\section*{Full swing of pyrometric interference from a transparent film}

A film grows on a hot substrate, and a pyrometer views the substrate through the film along the surface normal. The substrate temperature $T$ stays fixed, yet the reading oscillates as the thickness $d$ increases. The goal is the full swing of the reading, stated in terms of $1/T$, and the thickness period. At each stop marked \textbf{Predict}, answer before reading on.

\subsection*{1. Premises and conventions}

\begin{enumerate}
\item The pyrometer accepts a narrow band around the vacuum wavelength $\lambda$, and $k_0=2\pi/\lambda$. Fields vary as $e^{-i\omega t}$.
\item The interfaces are flat and parallel. All media are isotropic and nonmagnetic, so at normal incidence both polarisations behave alike.
\item The film has a real index $n>1$. It neither absorbs nor emits at $\lambda$.
\item The substrate has the complex index $N=n_s+i\kappa$ with $n_s>1$ and $\kappa>0$. It is thick enough that no light returns from its back face (opaque), and the result is taken in the limit $\kappa\to0$ (weakly absorbing). Both conditions can hold together: the intensity in the substrate falls as $e^{-4\pi\kappa z/\lambda}$, so a small $\kappa$ is compensated by a large thickness.
\item Film and substrate share the uniform temperature $T$. No radiation from the surroundings is reflected into the pyrometer.
\item The thermal spectrum is taken in Wien's form, which requires $e^{-c_2/(\lambda T)}\ll1$, where $c_2=hc/k_B$.
\end{enumerate}

By Kirchhoff's law, the emissivity at $\lambda$ along the normal equals the fraction of normally incident light of that wavelength that the sample absorbs. The thermal problem thereby becomes a problem of one incident wave.

\subsection*{2. The field in the film}

Let the film fill $0<z<d$, with vacuum at $z<0$ and substrate at $z>d$. For an incident wave of unit amplitude,
\begin{equation}
E(z)=e^{ik_0z}+r\,e^{-ik_0z}\quad(z<0),\qquad
E(z)=t\,e^{ik_0N(z-d)}\quad(z>d).
\label{eq:outer}
\end{equation}
The tangential electric field is continuous. The tangential magnetic field is $H=E'/(i\omega\mu_0)$, so $E'$ is continuous as well.

At $z=d$ these conditions give $E=t$ and $E'=ik_0Nt$. The solution of $E''=-n^2k_0^2E$ in the film with these end values is
\begin{equation}
E(z)=t\left[\cos\bigl(nk_0(z-d)\bigr)+\frac{iN}{n}\sin\bigl(nk_0(z-d)\bigr)\right].
\label{eq:film}
\end{equation}
Define the phase thickness
\begin{equation}
\delta=nk_0d=\frac{2\pi nd}{\lambda}.
\label{eq:delta}
\end{equation}
At the front surface, Eq.~(\ref{eq:film}) then gives
\begin{equation}
E(0)=t\left[\cos\delta-\frac{iN}{n}\sin\delta\right],\qquad
\frac{E'(0)}{ik_0}=t\left[N\cos\delta-in\sin\delta\right].
\label{eq:front}
\end{equation}

\textbf{Predict.} The vacuum side supplies $E(0)=1+r$ and $E'(0)/(ik_0)=1-r$. Which combination removes the unknown $r$?

The sum does. It equals 2, and therefore
\begin{equation}
t=\frac{2}{(1+N)\cos\delta-i\left(n+N/n\right)\sin\delta}.
\label{eq:t}
\end{equation}

\subsection*{3. From the field to the emissivity}

The time-averaged energy flux along $z$ is proportional to $\mathrm{Im}(E^*E')$. Inside the film,
\begin{equation}
\frac{d}{dz}\left(E^*E'\right)=|E'|^2-n^2k_0^2|E|^2 ,
\end{equation}
which is real. The imaginary part of $E^*E'$ is therefore constant through the film: the film takes up no energy.

At $z=0$ the flux is
\begin{equation}
\mathrm{Im}\left[(1+r^*)\,ik_0(1-r)\right]=k_0\left(1-|r|^2\right),
\end{equation}
and at $z=d$ it is $k_0n_s|t|^2$. The incident wave alone carries $k_0$ in the same units. Everything that enters the opaque substrate is absorbed there, so the absorbed fraction, and with it the emissivity, is
\begin{equation}
\varepsilon=1-|r|^2=n_s|t|^2 .
\label{eq:kirchhoff}
\end{equation}

In the limit $\kappa\to0$, $N$ becomes the real number $n_s$. The two terms in the denominator of Eq.~(\ref{eq:t}) are then its real and imaginary parts, and
\begin{equation}
\varepsilon(\delta)=\frac{4n_s}{(1+n_s)^2\cos^2\delta+\left(n+n_s/n\right)^2\sin^2\delta}.
\label{eq:eps}
\end{equation}

\subsection*{4. Where the extremes lie}

\textbf{Predict.} Could the emissivity have an extreme at some thickness between the bare surface, $\delta=0$, and the quarter-wave film, $\delta=\pi/2$?

To decide, replace $\cos^2\delta$ by $1-\sin^2\delta$ in the reciprocal of Eq.~(\ref{eq:eps}). The coefficient of $\sin^2\delta$ contains a difference of squares, whose two factors are
\begin{equation}
1+n_s-n-\frac{n_s}{n}=\frac{(n-1)(n_s-n)}{n},\qquad
1+n_s+n+\frac{n_s}{n}=\frac{(n+1)(n_s+n)}{n}.
\end{equation}
Their product leads to
\begin{equation}
\frac{1}{\varepsilon(\delta)}=\frac{(1+n_s)^2}{4n_s}
-\frac{(n^2-1)(n_s^2-n^2)}{4n_sn^2}\,\sin^2\delta .
\label{eq:linear}
\end{equation}
The reciprocal emissivity is linear in $\sin^2\delta$. Since $\sin^2\delta$ rises monotonically from 0 to 1 between the bare surface and the quarter-wave film, there is no extreme in between when $n\neq n_s$. The two end values are
\begin{equation}
\varepsilon_0=\frac{4n_s}{(1+n_s)^2},\qquad
\varepsilon_q=\frac{4n_sn^2}{(n_s+n^2)^2}.
\label{eq:ends}
\end{equation}
Their ratio is
\begin{equation}
\rho=\frac{\varepsilon_q}{\varepsilon_0}=\frac{n^2(1+n_s)^2}{(n_s+n^2)^2}.
\label{eq:rho}
\end{equation}

Equation~(\ref{eq:linear}) also fixes the direction of the first change. For $1<n<n_s$ its last coefficient is positive, so the film raises the emissivity and $\rho>1$. For $n>n_s$ the film lowers it and $\rho<1$. For $n=n_s$ the film is optically part of the substrate and $\rho=1$.

\subsection*{5. The thickness period}

\textbf{Predict.} The phase $\delta$ must advance by how much before the emissivity repeats: $\pi$ or $2\pi$?

The emissivity depends on $\sin^2\delta$, whose smallest period is $\pi$. Setting $2\pi n\,\Delta d/\lambda=\pi$ gives, for $n\neq n_s$,
\begin{equation}
\Delta d=\frac{\lambda}{2n}.
\label{eq:period}
\end{equation}
The first quarter-wave extreme appears at half this thickness, $d=\lambda/(4n)$. At $d=\lambda/(2n)$ the emissivity is back at its bare value.

\subsection*{6. What the pyrometer reports}

The spectral radiance of the sample in Wien's form is
\begin{equation}
L=\varepsilon\,\frac{2hc^2}{\lambda^5}\,e^{-c_2/(\lambda T)} .
\end{equation}
The instrument converts $L$ to an apparent temperature $T_a$ with a fixed emissivity setting $\varepsilon_{\mathrm{set}}$. Equating the measured radiance to the one the instrument assumes gives
\begin{equation}
\varepsilon\,e^{-c_2/(\lambda T)}=\varepsilon_{\mathrm{set}}\,e^{-c_2/(\lambda T_a)} .
\end{equation}
The logarithm of both sides yields
\begin{equation}
\frac{1}{T_a}=\frac{1}{T}-\frac{\lambda}{c_2}\ln\frac{\varepsilon}{\varepsilon_{\mathrm{set}}}.
\label{eq:Ta}
\end{equation}

\textbf{Predict.} If the operator chooses a different fixed $\varepsilon_{\mathrm{set}}$, does the swing of $1/T_a$ change?

It does not. A new setting adds the same constant to $1/T_a$ at every thickness, and this constant cancels in a difference. The logarithm is monotonic, so the extremes of $1/T_a$ coincide with those of $\varepsilon$. Subtracting the quarter-wave reading from the bare reading gives
\begin{equation}
\left(\frac{1}{T_a}\right)_{0}-\left(\frac{1}{T_a}\right)_{q}=\frac{\lambda}{c_2}\ln\rho .
\end{equation}
The full swing, defined as the largest minus the smallest value of $1/T_a$ over a thickness period, is the magnitude of this difference:
\begin{equation}
\Delta\!\left(\frac{1}{T_a}\right)=\frac{\lambda}{c_2}
\left|\ln\frac{n^2(1+n_s)^2}{(n_s+n^2)^2}\right| .
\label{eq:result}
\end{equation}
This is the result sought. The true temperature does not appear explicitly on its right-hand side; at fixed $\lambda$ it enters through any temperature dependence of $n$ and $n_s$.

\subsection*{7. Which film index gives the highest emissivity?}

\textbf{Predict.} For a fixed $n_s$, which $n$ makes the quarter-wave emissivity largest, and what is that largest value?

From Eq.~(\ref{eq:eps}), $\varepsilon_q=4n_s/(n+n_s/n)^2$. The inequality between the arithmetic and geometric means gives $n+n_s/n\ge2\sqrt{n_s}$, with equality at $n=\sqrt{n_s}$. The largest value is therefore $\varepsilon_q=1$. The film is then a perfect antireflection layer at $\lambda$, and $\rho=1/\varepsilon_0$.

Two substrates, with assumed indices $n_s=$ 3.8 and 2.5, are compared by plotting the bare minus the quarter-wave value of $1/T_a$ against the film index $n$, at a fixed wavelength of 950 nm. The magnitude of this difference is the full swing. Each curve has its maximum at $n=\sqrt{n_s}$ and crosses zero at $n=n_s$, beyond which the quarter-wave film lowers the apparent temperature instead of raising it.

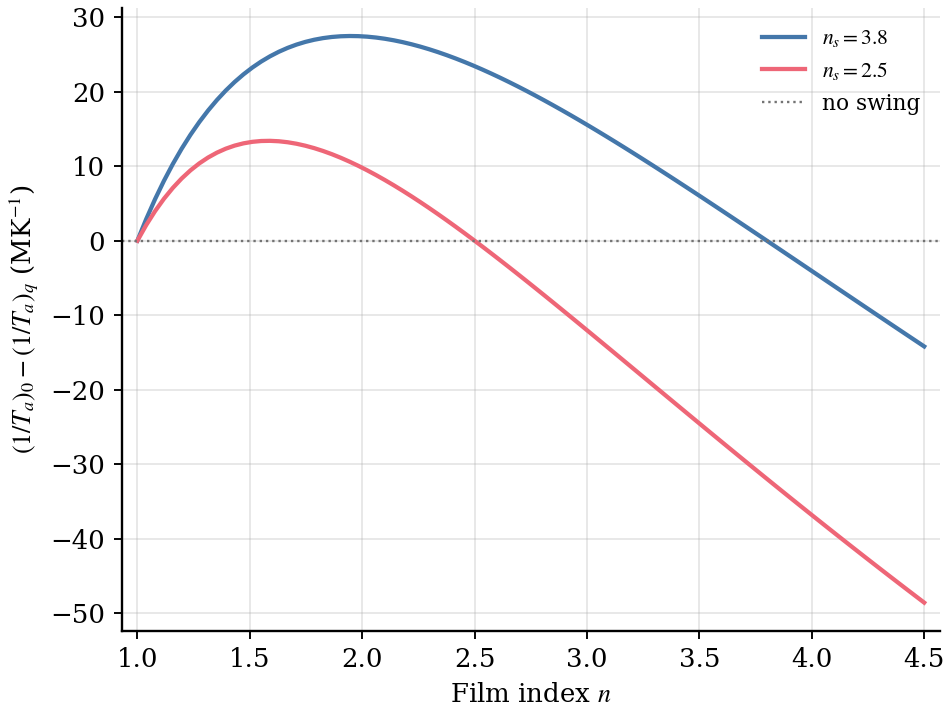

\subsection*{8. Two controlled corrections}

\paragraph{Planck's law instead of Wien's.} Set $\varepsilon_{\mathrm{set}}=\varepsilon_0$ and write $x=c_2/(\lambda T)$ and $x_a=c_2/(\lambda T_a)$. For the quarter-wave film, Planck's law requires $\rho/(e^x-1)=1/(e^{x_a}-1)$. Solving for $x_a$,
\begin{equation}
x-x_a=\ln\rho-\ln\left[1+(\rho-1)e^{-x}\right].
\label{eq:planck}
\end{equation}
The second logarithm is the correction to Wien's form. It vanishes as $e^{-x}\to0$ at fixed $\rho$, in agreement with premise 6.

\paragraph{A small but finite $\kappa$.} Keeping $N=n_s+i\kappa$ in Eq.~(\ref{eq:t}) gives
\begin{equation}
\frac{4n_s}{\varepsilon}=P\cos^2\delta+Q\sin^2\delta-b\sin2\delta ,
\label{eq:kappa}
\end{equation}
with
\begin{equation}
P=(1+n_s)^2+\kappa^2,\quad
Q=\left(n+\frac{n_s}{n}\right)^2+\frac{\kappa^2}{n^2},\quad
b=\kappa\left(n-\frac1n\right).
\end{equation}

\textbf{Predict.} The term with $b$ is linear in $\kappa$. Does the swing also change linearly in $\kappa$?

Write the right-hand side of Eq.~(\ref{eq:kappa}) in terms of $2\delta$. It is a constant plus a sinusoid, and its extremes are
\begin{equation}
M_\pm=\frac{P+Q}{2}\pm\sqrt{\left(\frac{P-Q}{2}\right)^2+b^2}.
\label{eq:M}
\end{equation}
Here $\kappa$ enters through $\kappa^2$ alone. For $n\neq n_s$ the square root has a nonzero value at $\kappa=0$, so the change of the swing starts at order $\kappa^2$. The linear term shifts the thickness at which the extremes occur. With finite $\kappa$ the swing is $(\lambda/c_2)\ln(M_+/M_-)$, which returns to Eq.~(\ref{eq:result}) as $\kappa\to0$.

\subsection*{9. Numerical illustration: CaF$_2$ on Si at 900 K}

Take a pyrometer at $\lambda=$ 950 nm and a silicon wafer 0.5 mm thick. The inputs are as follows.

\begin{itemize}
\item \emph{Film.} The compiled high-frequency dielectric constant of CaF$_2$ is 2.045 at room temperature (Kaiser 1962). The model assumes that its square root, $n=$ 1.430, holds at the pyrometer wavelength and at 900 K. The photon energy is 1.31 eV, below the compiled indirect gap of 11.8 eV (Cadelano 2011), so one photon cannot lift an electron across that gap. This is consistent with the premise of a transparent film.
\item \emph{Substrate.} The model uses an assumed index $n_s=$ 3.8 and an assumed $\kappa=$ 0.01 for hot silicon at this wavelength. The optical depth of the wafer is then $4\pi\kappa D/\lambda=$ 66.1, where $D$ is its thickness. The intensity at the back face is reduced by the exponential of minus this number, which supports the premise of an opaque substrate.
\end{itemize}

\textbf{Predict.} Here $1<n<n_s$. Will the first change of the reading be upward or downward?

Upward, because $\rho>1$. Equation~(\ref{eq:ends}) gives $\varepsilon_0=$ 0.660 and $\varepsilon_q=$ 0.910. Their ratio is $\rho=$ 1.379, with $\ln\rho=$ 0.321.

The full swing follows from Eq.~(\ref{eq:result}). With 1 MK $=10^6$ K,
\begin{center}
$\Delta(1/T_a)=$ 21.2 MK$^{-1}$.
\end{center}

To turn this into a temperature, let the instrument be set to the bare emissivity, so that it reads 900 K before growth. At the quarter-wave thickness $\lambda/(4n)=$ 166 nm, Eq.~(\ref{eq:Ta}) gives
\begin{equation}
T_a=\left(\frac1T-\frac{\lambda}{c_2}\ln\rho\right)^{-1},
\end{equation}
which is 917.5 K. The reading has risen by 17.5 K while the substrate temperature has not changed. It returns to 900 K at a thickness of 332 nm, one full period.

The corrections of Section 8 can now be evaluated. Planck's law lowers the swing by 0.058 parts per million, and the assumed $\kappa$ raises it by 7.1 parts per million. These values, like the swing itself, belong to the model with the stated indices.